Critical thickness for a suppressed reaction phase (Gösele–Tu): response of Cu₃Sn beside Cu₆Sn₅

Statement

A planar joint has the sequence Cu | Cu₃Sn | Cu₆Sn₅ | Sn. Call the growing Cu₆Sn₅ layer g, with thickness x, and its thin Cu₃Sn neighbour b, with thickness y. The Cu fluxes through them, counted positive from Cu toward Sn, are

J_g = κ_g C_g/(1 + xκ_g/D_g),  J_b = κ_b C_b/(1 + yκ_b/D_b).  (1)

For each layer, D is the interdiffusion coefficient and κ the effective interface reaction coefficient, a velocity. C is the drop between the equilibrium Cu concentrations (atoms per volume) at its two faces.

Layer b thickens if J_g/J_b < r and shrinks if J_g/J_b > r, where the compositions fix r = 1.82. Starting from y = 0, it stays absent until x exceeds

x_c = (D_g/κ_g)[κ_g C_g/(rκ_b C_b) − 1] = ℓ(q − 1) = L − ℓ.  (2)

Here ℓ = D_g/κ_g, q = κ_g C_g/(rκ_b C_b) and L = qℓ = D_g C_g/(rκ_b C_b). For q ≤ 1 there is no period of suppression. For q > 1, a layer g that starts at x = 0 reaches x_c after the time

t_c = n(L² − ℓ²)/(2D_g C_g A),  A = 1/c_g + 1/(1 − c_g) = 4.03,  (3)

where n is the number of atoms per volume and c_g = 6/11 is the Cu atom fraction of g.

The premises are these:

• The temperature is uniform and constant during growth. Cu and Sn are pure, unlimited reservoirs that carry no flux.
• All four phases have the same n. Fluxes refer to the rest frame of the reservoirs, in which the Cu and Sn fluxes are equal and opposite.
• Diffusion in each layer is quasi-steady, and the interface balances use the stoichiometric compositions.
• Interface reactions are linear in the departure from equilibrium, and there is no nucleation barrier.
• D, κ and C do not depend on thickness, and g keeps its values whether or not b is present.

Question

A model joint is held at 420 K. Its assumed parameters are D_g = 1000 nm²/s, κ_g = 20 nm/s, κ_b = 4 nm/s, C_g/n = 0.01 and C_b/n = 0.005. All numerical results below belong to this model. Equations (2) and (3) give ℓ = 50 nm, L = 275 nm, q = 5.50, x_c = 225 nm and t_c = 907 s.

How do x_c and t_c respond to each of the following changes, with the other parameters fixed?

Case 1. D_g is doubled.
Case 2. κ_g is halved.
Case 3. κ_g is divided by 10.
Case 4. κ_b is halved.
Case 5. C_g is doubled.
Case 6. D_b is doubled.
Case 7. The joint is held at 440 K instead. D_g, κ_g and κ_b each vary as exp(−E/k_BT), where k_B is the Boltzmann constant. The assumed activation energies are E_D = 0.7 eV, E_g = 0.9 eV and E_b = 1.0 eV respectively, and n, C_g and C_b stay constant.
Case 8. As case 7, but with an assumed E_b = 0.6 eV and the same κ_b at 420 K.

Answer by reasoning

Write J_g = C_g/(1/κ_g + x/D_g). The denominator is a resistance with an interface part and a diffusion part. Layer b appears once J_g has fallen to rκ_b C_b, so g must thicken until its resistance reaches the required value C_g/(rκ_b C_b).

Each curve that starts above the line r = 1.82 falls through it at its own threshold x_c, while the curve of case 3 lies below the line from the start. The curves show the flux ratio J_g/J_b at y = 0 against x for the model joint at 420 K and for cases 1 to 6, each with one parameter changed. The crossing moves from the reference value of 225 nm to a thinner layer in case 2 and to thicker layers in cases 1, 4 and 5.

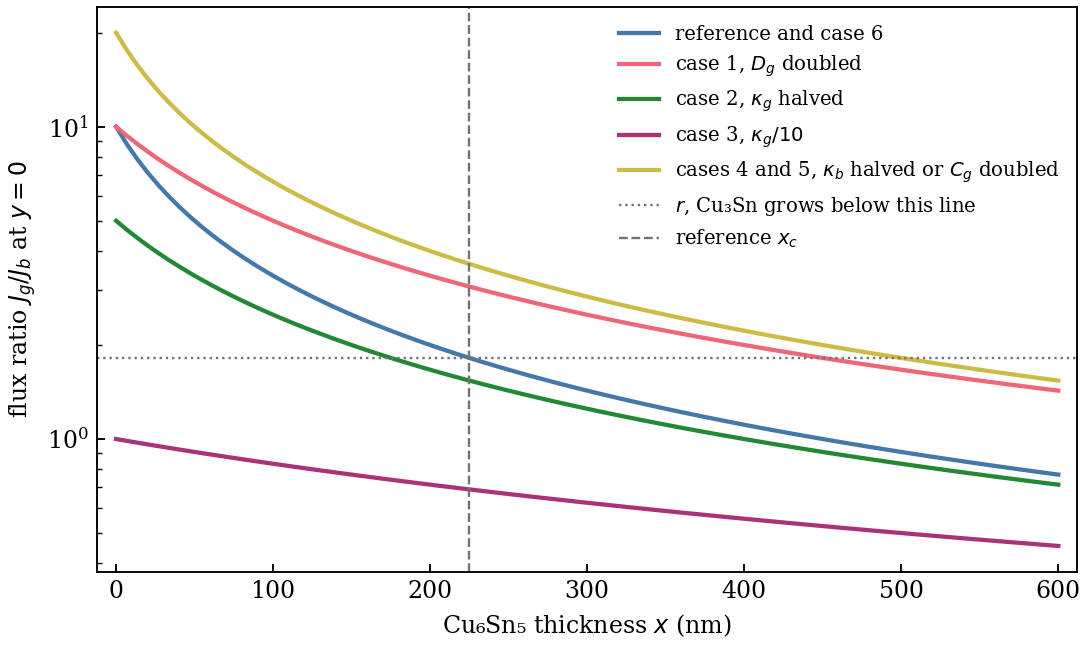

Case 1. The required resistance is unchanged, but each unit of thickness supplies half as much of it. Hence x_c doubles. In (3) the numerator grows fourfold and the denominator twofold, so t_c doubles too. Faster diffusion in g delays b.

Case 2. The interfaces supply more of the required resistance, leaving less to diffusion. L is unchanged and ℓ doubles, so x_c falls by the original ℓ, and t_c falls as well. The threshold survives because q > 2.

Case 3. Dividing κ_g by q or more lets the interfaces supply the whole required resistance. Since q < 10, the suppression disappears.

Case 4. The required resistance doubles, and so does L. The new threshold is 2L − ℓ = 2x_c + ℓ, more than twice the old one. The new t_c is proportional to 4L² − ℓ² and is more than four times the old one.

Case 5. L doubles again, so the threshold equals that of case 4. Up to the threshold, layer g grows twice as fast as in case 4 at the same thickness, so t_c is half that of case 4.

Case 6. At y = 0 the flux J_b is κ_b C_b, which does not contain D_b. Neither x_c nor t_c changes.

Case 7. The temperature dependences are ℓ ∝ exp[(E_g − E_D)/k_BT] and q ∝ exp[(E_b − E_g)/k_BT]. With E_b > E_g > E_D, heating lowers both, so x_c = ℓ(q − 1) falls. A smaller threshold and faster growth both shorten t_c.

Case 8. Now L ∝ exp[(E_b − E_D)/k_BT] rises on heating, because E_b < E_D, while ℓ still falls. Hence x_c rises. The larger threshold and the faster growth act on t_c in opposite directions, and the calculation decides its sign.

Answer by calculation

Inserting the changed parameters in (2) and (3) gives:

Case | q | x_c (nm) | change of x_c (%) | t_c relative to reference
Reference | 5.50 | 225 | 0 | 1
1 | 5.50 | 450 | +100.0 | 2
2 | 2.75 | 175 | -22.2 | 0.897
3 | 0.550 | no threshold | – | no delay
4 | 11 | 500 | +122.2 | 4.10
5 | 11 | 500 | +122.2 | 2.05
6 | 5.50 | 225 | 0 | 1
7 | 4.85 | 150 | -33.4 | 0.193
8 | 8.02 | 273 | +21.3 | 0.543

In case 8 the faster growth prevails: Cu₃Sn appears earlier, although beside a thicker Cu₆Sn₅ layer.

For small changes of a parameter p, the sensitivity ∂ln x_c/∂ln p is 1 for D_g and 1/(q − 1) = 0.222 for κ_g. It is q/(q − 1) = 1.22 for C_g, and the negative of this for κ_b and C_b. The temperature slope is

dx_c/dT = L(E* − E_b)/(k_BT²),  E* = E_D + (E_g − E_D)/q.  (4)

At 420 K the slope changes sign at E_b = E* = 0.736 eV. It is −4.77 nm/K with the energies of case 7 and +2.47 nm/K with those of case 8.

Proof

Flux. In a layer of thickness w, the same flux J crosses the first interface, the interior and the second interface. With interface coefficients κ₁ and κ₂, these steps use up the concentration differences J/κ₁, Jw/D and J/κ₂, whose sum is C. Defining 1/κ = 1/κ₁ + 1/κ₂ gives J = C/(1/κ + w/D), which is (1).

Interface motion. The Cu atom fractions are 1, c_b = 3/4, c_g = 6/11 and 0. Conservation of Cu at an interface moving toward Sn with velocity v requires n(c_left − c_right)v = J_left − J_right, with the Cu side on the left. For the Cu/b, b/g and g/Sn interfaces in turn,

n(1 − c_b)v₁ = −J_b,  n(c_b − c_g)v₂ = J_b − J_g,  n c_g v₃ = J_g.

Since dy/dt = v₂ − v₁ and dx/dt = v₃ − v₂,

n dy/dt = (rJ_b − J_g)/(c_b − c_g),  r = (1 − c_g)/(1 − c_b) = 1.82,  (5)

n dx/dt = [(c_b/c_g)J_g − J_b]/(c_b − c_g).  (6)

Because c_b > c_g, equation (5) gives the growth condition J_g/J_b < r. By (6), g grows beside b if J_g/J_b > c_g/c_b = 0.727. In case 3 the initial flux ratio is rq = 1, which lies between c_g/c_b and r, so both layers grow from the start.

Threshold. By (1), J_b is at most κ_b C_b, its value at y = 0. While J_g > rκ_b C_b, equation (5) makes a layer b of any thickness shrink. J_g decreases monotonically with x and reaches rκ_b C_b when 1 + xκ_g/D_g = q. Solving for x gives (2), which is positive for q > 1.

Time. While b is absent, g borders on Cu, and that interface moves with velocity −J_g/[n(1 − c_g)]. Therefore

n dx/dt = J_g[1/c_g + 1/(1 − c_g)] = A J_g.

Integration from x = 0 gives t = n(x² + 2ℓx)/(2D_g C_g A). At x = L − ℓ the bracket equals L² − ℓ², which proves (3).

Slopes. In x_c = L − ℓ, the term L is proportional to D_g C_g/(κ_b C_b) and ℓ to D_g/κ_g. Logarithmic differentiation gives the stated sensitivities, with L/x_c = q/(q − 1) and ℓ/x_c = 1/(q − 1). The activation laws give

dx_c/dT = [L(E_D − E_b) − ℓ(E_D − E_g)]/(k_BT²),

and substituting ℓ = L/q yields (4).